\section*{Problem}

An n-channel silicon transistor with channel length $L=1\,\mu\mathrm{m}$ works as a common-source stage at $T=300\,\mathrm{K}$. Its source and bulk are grounded, an ideal voltage source drives its gate, and an ideal current source feeds its drain. Through a closed switch of zero resistance the drain drives a sampling capacitor $C_L=5\,\mathrm{pF}$. The small-signal voltage gain is to have unit magnitude at $f_u=50\,\mathrm{MHz}$. The length is fixed, and I am free to choose the width $W$ and the drain current $I_D$. The drain adds a capacitance $cW$ of its own to the load.

I describe the transistor by a long-channel model with four assumed parameters: an electron mobility $\mu_n=400\,\mathrm{cm^2/(V\,s)}$, a gate capacitance per area $C_{ox}=2\,\mathrm{fF}/\mu\mathrm{m}^2$, a depletion depth $x_d=150\,\mathrm{nm}$, and a drain capacitance per width $c=2\,\mathrm{fF}/\mu\mathrm{m}$. For the depleted silicon I use the compiled static dielectric constant $\varepsilon_r=11.7$ (Ioffe Institute). The numerical results are those of this model.

With the thermal voltage $\phi_t=k_BT/e$, where $e$ is the elementary charge, and the slope factor $n$ derived below, my conventions for the specific current, its value per width and the inversion coefficient are
\begin{equation}
I_{spec}=2n\mu_nC_{ox}\phi_t^2\,\frac{W}{L},\qquad J=\frac{I_{spec}}{W},\qquad IC=\frac{I_D}{I_{spec}}.
\label{eq:conv}
\end{equation}
I call the range $1/10<IC<10$ moderate inversion.

\begin{enumerate}
\item[(a)] Derive the drain current and the transconductance in saturation as functions of the normalised inversion charge at the source, and evaluate $n$ and $J$.
\item[(b)] Find the inversion coefficient that meets the specification with the least drain current.
\item[(c)] Give the current, width and gate voltage of that design, and a drain voltage at which the saturation formulas for current and transconductance hold to within $\eta=0.1\,\%$.
\item[(d)] Examine designs at $IC=0.1$, 0.25, 0.5, 2 and 10. Find the widths for which the current exceeds its minimum by at most $\delta=10\,\%$, and the least current when the width is limited to $W_{max}=300\,\mu\mathrm{m}$.
\item[(e)] With the width free again, find the highest unity-gain frequency that a current budget $I_{max}=200\,\mu\mathrm{A}$ allows.
\end{enumerate}

\section*{Solution}

\subsection*{Premises}

I refer all voltages to the bulk and count $I_D$ positive when it flows into the drain. The coordinate $x$ runs from the source at $x=0$ to the drain at $x=L$. The results rest on five premises.

\begin{enumerate}
\item The inversion layer is a charge sheet, and the electrostatics normal to the surface is one-dimensional at each $x$ (gradual channel).
\item The electrons obey Boltzmann statistics in a layer of fixed effective thickness, and they drift and diffuse with constant mobility.
\item The depletion charge is linearised in the surface potential, with the constant slope $C_d=\varepsilon_r\varepsilon_0/x_d$ per area.
\item The transistor is saturated: I set the inversion charge at the drain end to zero and keep $L$ independent of the drain voltage.
\item The channel current follows the gate voltage without delay. The capacitance at the output is $C_L+cW$ to ground, with $c$ independent of bias and width, and there is no capacitive coupling from gate to drain.
\end{enumerate}

\subsection*{(a) Current and transconductance}

Let $Q$ and $Q_B$ be the magnitudes of the inversion and depletion charges per area, $\psi$ the surface potential and $V_{FB}$ the flat-band voltage. The charge on the gate balances both, so that $C_{ox}(V_G-V_{FB}-\psi)=Q+Q_B$. By premise 3 I write $Q_B=Q_{B0}+C_d\psi$ with a constant $Q_{B0}$, and obtain
\begin{equation}
Q=C_{ox}(V_G-V_1)-nC_{ox}\psi,\qquad n=1+\frac{C_d}{C_{ox}},
\label{eq:balance}
\end{equation}
where $V_1=V_{FB}+Q_{B0}/C_{ox}$. Premise 2 gives a second relation, $Q=Q_*\exp[(\psi-V)/\phi_t]$. Here $Q_*$ is a constant and $V(x)$ is the quasi-Fermi potential of the electrons, which rises from zero at the source to $V_D$ at the drain.

I normalise the charge as $y=Q/(2nC_{ox}\phi_t)$. Equation~\eqref{eq:balance} then reads $\psi=(V_G-V_1)/n-2\phi_ty$. Inserting this in the logarithm of the Boltzmann relation gives
\begin{equation}
2y+\ln y=\frac{V_G-V_T}{n\phi_t}-\frac{V}{\phi_t}.
\label{eq:charge}
\end{equation}
The constants have been collected in $V_T=V_1+n\phi_t\ln(2nC_{ox}\phi_t/Q_*)$, which is my definition of the threshold voltage.

Drift and diffusion together carry the current $I_D=\mu_nWQ\,dV/dx$, which is the same at every $x$. At fixed gate voltage, Eq.~\eqref{eq:charge} gives $dV=-\phi_t(2+1/y)\,dy$. I call the normalised charge $q$ at the source and $q_d$ at the drain, and integrate along the channel:
\begin{equation}
I_D=\frac{2n\mu_nC_{ox}\phi_t^2W}{L}\int_{q_d}^{q}(2y+1)\,dy
=I_{spec}\left[(q^2+q)-(q_d^2+q_d)\right].
\label{eq:full}
\end{equation}
At either end of the channel $V$ is fixed, and Eq.~\eqref{eq:charge} gives $\partial y/\partial V_G=y/[(2y+1)n\phi_t]$. The factor $2y+1$ cancels against the derivative of $y^2+y$, so the transconductance is
\begin{equation}
g_m=\frac{\partial I_D}{\partial V_G}=\frac{I_{spec}}{n\phi_t}\,(q-q_d).
\label{eq:gmfull}
\end{equation}
In saturation $q_d=0$, and the two formulas that I need are
\begin{equation}
I_D=WJ\,(q^2+q),\qquad g_m=\frac{WJq}{n\phi_t}.
\label{eq:sat}
\end{equation}
Hence $IC=q^2+q$, with the inverse $q=(\sqrt{1+4\,IC}-1)/2$. The transconductance per current is $g_m/I_D=1/[n\phi_t(1+q)]$, which falls as $q$ rises.

The data give $\phi_t=25.85\,\mathrm{mV}$ and $C_d=0.691\,\mathrm{fF}/\mu\mathrm{m}^2$. It follows that $n=1.345$ and $n\phi_t=34.78\,\mathrm{mV}$. With $\mu_nC_{ox}=80\,\mu\mathrm{A/V^2}$ the specific current per width is
\begin{equation}
J=\frac{2\,(1.345)\,(80\,\mu\mathrm{A/V^2})\,(25.85\,\mathrm{mV})^2}{1\,\mu\mathrm{m}}
=143.9\,\mathrm{nA}/\mu\mathrm{m}.
\end{equation}

\subsection*{(b) The optimum}

The saturated current does not depend on the drain voltage, and the bias source is ideal, so the whole signal current flows into the output capacitance. At angular frequency $\Omega$ the gain therefore has the magnitude $g_m/[\Omega(C_L+cW)]$. With $\omega=2\pi f_u$ the specification becomes
\begin{equation}
g_m=\omega\,(C_L+cW).
\label{eq:spec}
\end{equation}
Both sides grow with the width. I insert $g_m$ from Eq.~\eqref{eq:sat}, multiply by $n\phi_t$ and collect the terms in $W$. This gives $WJ(q-\theta)=I_0$, with the abbreviations
\begin{equation}
\theta=\frac{\omega c\,n\phi_t}{J}=\frac{\omega cL}{2\mu_nC_{ox}\phi_t},\qquad I_0=\omega C_Ln\phi_t.
\label{eq:theta}
\end{equation}
The product $\omega c\,n\phi_t$ is a current per width, like $J$, so the self-loading parameter $\theta$ is a pure number, while $I_0$ is a current. Each admissible $q$ now fixes one design:
\begin{equation}
W=\frac{I_0}{J\,(q-\theta)},\qquad I_D=I_0\,\frac{q^2+q}{q-\theta}.
\label{eq:design}
\end{equation}
A positive, finite width requires $q>\theta$. At $q=\theta$ the transconductance of each unit of width is used up in driving the capacitance of that same unit, and none is left for $C_L$.

For $\theta>0$ the current in Eq.~\eqref{eq:design} diverges both as $q\to\theta$ and as $q\to\infty$, so it has a minimum in between. Its derivative is
\begin{equation}
\frac{dI_D}{dq}=I_0\,\frac{(2q+1)(q-\theta)-(q^2+q)}{(q-\theta)^2}
=I_0\,\frac{q^2-2\theta q-\theta}{(q-\theta)^2}.
\label{eq:deriv}
\end{equation}
The numerator vanishes at $q=\theta\pm s$, where I abbreviate $s=\sqrt{\theta^2+\theta}$. Since $s>\theta$, the lower root is negative and I discard it. The upper root lies in the admissible range:
\begin{equation}
q_{opt}=\theta+\sqrt{\theta^2+\theta}.
\label{eq:qopt}
\end{equation}
The inversion coefficient that I am looking for is therefore
\begin{equation}
IC_{opt}=q_{opt}^2+q_{opt}=2\theta(1+\theta)+(1+2\theta)\sqrt{\theta^2+\theta}.
\label{eq:icopt}
\end{equation}

To show that this is the global minimum I put $d=q-\theta>0$. Then $q^2+q=d^2+(1+2\theta)d+s^2$, and
\begin{equation}
\frac{I_D}{I_0}=1+2\theta+d+\frac{s^2}{d}=1+2\theta+2s+\frac{(d-s)^2}{d}.
\label{eq:square}
\end{equation}
The last term is zero at $d=s$ and positive for every other $d>0$. The least current and the width that goes with it are
\begin{equation}
I_{min}=I_0\,(1+2q_{opt})=I_0\left(\sqrt{\theta}+\sqrt{1+\theta}\right)^2,\qquad W_{opt}=\frac{I_0}{Js}.
\label{eq:imin}
\end{equation}

The second form of $\theta$ in Eq.~\eqref{eq:theta} contains neither $C_L$ nor $n$, so $IC_{opt}$ is independent of both. A larger sampling capacitor raises $W_{opt}$ and $I_{min}$ in proportion and leaves the current per width unchanged. As $\theta\to0$, Eq.~\eqref{eq:icopt} behaves as $\sqrt{\theta}$ and $I_{min}$ tends to $I_0$; as $\theta\to\infty$ it behaves as $4\theta^2$. For $c=0$, Eq.~\eqref{eq:design} reduces to $I_D=I_0(1+q)$, which approaches $I_0$ as the width grows without bound. Self-loading is thus what places the minimum at a finite width.

For the numbers I use $\omega=0.3142\,\mathrm{ns^{-1}}$ and note that $\mathrm{ns^{-1}\,fF\,mV}=\mathrm{nA}$:
\begin{equation}
\theta=\frac{(0.3142\,\mathrm{ns^{-1}})(2\,\mathrm{fF}/\mu\mathrm{m})(34.78\,\mathrm{mV})}{143.9\,\mathrm{nA}/\mu\mathrm{m}}=0.1519.
\end{equation}
Then $s=0.4183$, and Eqs.~\eqref{eq:qopt} and \eqref{eq:icopt} give
\begin{equation}
q_{opt}=0.5702,\qquad IC_{opt}=0.895.
\end{equation}
The optimum lies in moderate inversion.

\subsection*{(c) Current, width and bias}

Since $\mathrm{ns^{-1}\,pF\,mV}=\mu\mathrm{A}$, the current scale is
\begin{equation}
I_0=(0.3142\,\mathrm{ns^{-1}})(5\,\mathrm{pF})(34.78\,\mathrm{mV})=54.63\,\mu\mathrm{A}.
\end{equation}
Equation~\eqref{eq:imin} then gives
\begin{equation}
I_{min}=(54.63\,\mu\mathrm{A})(2.140)=117\,\mu\mathrm{A},
\end{equation}
\begin{equation}
W_{opt}=\frac{54.63\,\mu\mathrm{A}}{(143.9\,\mathrm{nA}/\mu\mathrm{m})(0.4183)}=908\,\mu\mathrm{m}.
\end{equation}
At the source $V=0$, so Eq.~\eqref{eq:charge} fixes the gate bias relative to the threshold:
\begin{equation}
V_G-V_T=n\phi_t\,(2q_{opt}+\ln q_{opt})=20.1\,\mathrm{mV}.
\end{equation}

I check the design against the specification. The drain contributes $cW_{opt}=1.82\,\mathrm{pF}$, and Eq.~\eqref{eq:sat} gives $g_m=2.14\,\mathrm{mS}$, or $g_m/I_D=18.3\,\mathrm{V^{-1}}$. The unity-gain frequency is
\begin{equation}
\frac{g_m}{2\pi(C_L+cW_{opt})}=\frac{2.141\,\mathrm{mS}}{2\pi\,(6.816\,\mathrm{pF})}=50\,\mathrm{MHz},
\end{equation}
as required.

The share of the self-loading has a closed form. Equation~\eqref{eq:theta} implies $cI_0/J=\theta C_L$, and the vanishing of the numerator in Eq.~\eqref{eq:deriv} implies
\begin{equation}
\theta=\frac{q_{opt}^2}{1+2q_{opt}}.
\label{eq:inverse}
\end{equation}
Combining these with Eq.~\eqref{eq:imin}, I find
\begin{equation}
\frac{cW_{opt}}{C_L}=\frac{\theta}{s}=\sqrt{\frac{\theta}{1+\theta}}=\frac{q_{opt}}{1+q_{opt}}=0.363.
\label{eq:share}
\end{equation}
The ratio is below one for every $\theta$, so at the optimum the drain capacitance is smaller than the sampling capacitance. Equations~\eqref{eq:sat} and \eqref{eq:spec} also give $I_D/I_0=(1+q)(1+cW/C_L)$. At the optimum the first factor, 1.57, is the cost of a transconductance per current below its limit $1/(n\phi_t)$. The second factor, 1.36, is the cost of charging the drain.

The same ratio measures how strongly the result depends on my assumed $c$. Differentiating $I_{min}/I_0=1+2\theta+2s$ with $ds/d\theta=(1+2\theta)/(2s)$ gives $(1+2\theta+2s)/s$. Because $\theta$ is proportional to $c$ and $I_0$ does not contain $c$, the logarithmic sensitivity is $\partial\ln I_{min}/\partial\ln c=\theta/s=0.363$.

For the drain voltage I keep the gate bias fixed and restore $q_d$. Subtracting Eq.~\eqref{eq:charge} at the source from the same equation at the drain gives
\begin{equation}
\frac{q_d}{q}=\exp\left[2(q-q_d)-\frac{V_D}{\phi_t}\right]<\exp\left(2q-\frac{V_D}{\phi_t}\right).
\end{equation}
By Eq.~\eqref{eq:gmfull}, the drain term lowers $g_m$ by the fraction $q_d/q$. By Eq.~\eqref{eq:full}, it lowers $I_D$ by the fraction $(q_d/q)(1+q_d)/(1+q)$, which is smaller because $q_d<q$ for positive $V_D$. Both fractions are therefore below $\eta$ when
\begin{equation}
V_D\ge\phi_t\left(2q_{opt}+\ln\frac{1}{\eta}\right)=208\,\mathrm{mV}.
\end{equation}

\subsection*{(d) Designs away from the optimum}

The condition $q>\theta$ sets a floor on the inversion coefficient, $IC>\theta^2+\theta=0.175$. The proposed value $IC=0.1$ lies below this floor. To see what it can reach, I write the unity-gain angular frequency of an arbitrary design as
\begin{equation}
\frac{g_m}{C_L+cW}=\omega_c\,q\,\frac{cW}{C_L+cW},\qquad \omega_c=\frac{J}{c\,n\phi_t},
\label{eq:ceiling}
\end{equation}
where $\omega_c/2\pi=329\,\mathrm{MHz}$. At fixed $q$ this rises with the width towards $\omega_cq$. For $IC=0.1$ the charge is $q=0.0916$ and the ceiling is $30.2\,\mathrm{MHz}$, so no width meets the specification.

The other four values are admissible. For each I compute $q$ from $IC$ and then use Eq.~\eqref{eq:design}; the middle row of the table is the optimum.

\begin{center}
\begin{tabular}{cccccc}
\hline
$IC$ & $q$ & $W$ (mm) & $cW$ (pF) & $I_D$ ($\mu$A) & $I_D/I_{min}$\\
\hline
0.25 & 0.207 & 6.88 & 13.8 & 247 & 2.12\\
0.5 & 0.366 & 1.77 & 3.55 & 128 & 1.09\\
0.895 & 0.570 & 0.908 & 1.82 & 117 & 1\\
2 & 1 & 0.448 & 0.896 & 129 & 1.10\\
10 & 2.70 & 0.149 & 0.298 & 214 & 1.83\\
\hline
\end{tabular}
\end{center}

In the first row the drain capacitance exceeds the sampling capacitance. That design draws more current than the one in the last row, although its transconductance per current is higher.

The inversion coefficient is varied continuously in the figure, which shows the current needed for $f_u=50\,\mathrm{MHz}$ with $C_L=5\,\mathrm{pF}$, the width being adjusted at each point. Without self-loading the current $I_0(1+q)$ keeps falling towards weak inversion. With $c=2\,\mathrm{fF}/\mu\mathrm{m}$ it passes through a shallow minimum of $117\,\mu\mathrm{A}$ at $IC_{opt}=0.895$ and rises steeply as $IC$ approaches the floor of 0.175.

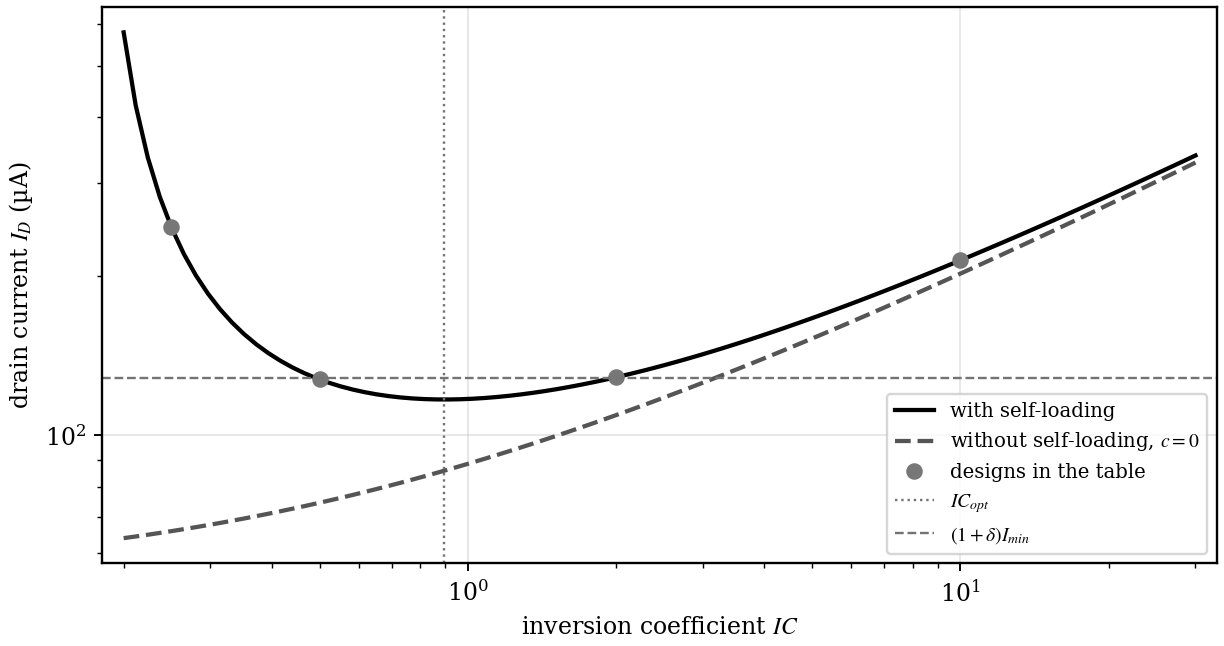

For the tolerance band I express the current through the width. Let $r=W/W_{opt}$. Equation~\eqref{eq:design} shows that $W$ is inversely proportional to $d=q-\theta$, so $d=s/r$, and Eq.~\eqref{eq:square} becomes
\begin{equation}
I_D=I_{min}+I_0\,s\left(r+\frac{1}{r}-2\right).
\label{eq:ratio}
\end{equation}
This is unchanged when $r$ is replaced by $1/r$: a transistor too wide by some factor needs the same current as one too narrow by that factor. Setting $I_D=(1+\delta)I_{min}$ gives $r+1/r=2b$, with the solutions
\begin{equation}
r_\pm=b\pm\sqrt{b^2-1},\qquad b=1+\frac{\delta\,(1+2q_{opt})}{2s}=1.256.
\end{equation}
I obtain $r_-=0.496$ and $r_+=2.02$. The current thus stays within $10\,\%$ of its minimum for
\begin{equation}
0.450\,\mathrm{mm}\le W\le1.83\,\mathrm{mm}.
\end{equation}
With $q=\theta+s/r$, the narrow end has $IC=1.99$ and the wide end has $IC=0.489$. By the symmetry of Eq.~\eqref{eq:ratio}, each design wider than $W_{opt}$ has a narrower partner with the same current and the same unity-gain frequency.

The limit $W_{max}=300\,\mu\mathrm{m}$ is below $W_{opt}$. For $r<1$ the current in Eq.~\eqref{eq:ratio} falls as the width grows, so the best permitted choice is $W=W_{max}$. Equation~\eqref{eq:design} then gives
\begin{equation}
q=\theta+\frac{I_0}{JW_{max}}=1.42,\qquad IC=3.43,\qquad I_D=148\,\mu\mathrm{A}.
\end{equation}
The width limit costs a factor of 1.27 in current.

\subsection*{(e) Highest frequency for a given current}

Both $\theta$ and $I_0$ are proportional to the frequency. From Eqs.~\eqref{eq:theta} and \eqref{eq:ceiling} I have $\theta=\omega/\omega_c$ and $I_0=\theta I_c$, where the current
\begin{equation}
I_c=\frac{JC_L}{c}=\frac{(143.9\,\mathrm{nA}/\mu\mathrm{m})(5\,\mathrm{pF})}{2\,\mathrm{fF}/\mu\mathrm{m}}=360\,\mu\mathrm{A}
\end{equation}
does not depend on frequency. Equations~\eqref{eq:imin} and \eqref{eq:inverse} now combine to
\begin{equation}
I_{min}=I_c\,\theta\,(1+2q_{opt})=I_c\,q_{opt}^2.
\end{equation}
By Eq.~\eqref{eq:qopt}, $q_{opt}$ increases strictly with $\theta$, so the least current increases strictly with frequency. The highest frequency within the budget is therefore the one at which $I_{min}=I_{max}$. There $q_{opt}=\sqrt{I_{max}/I_c}=0.746$, and Eq.~\eqref{eq:inverse} converts this charge into a frequency:
\begin{equation}
f_{max}=\frac{\omega_c}{2\pi}\,\frac{I_{max}/I_c}{1+2\sqrt{I_{max}/I_c}}
=(329.2\,\mathrm{MHz})(0.2232)=73.5\,\mathrm{MHz}.
\end{equation}
This design has $IC=1.30$, and Eq.~\eqref{eq:share} gives its width as $(C_L/c)\,q_{opt}/(1+q_{opt})=1.07\,\mathrm{mm}$. Relative to the design of part (c), the current rises by a factor of 1.71 and the unity-gain frequency by the smaller factor of 1.47.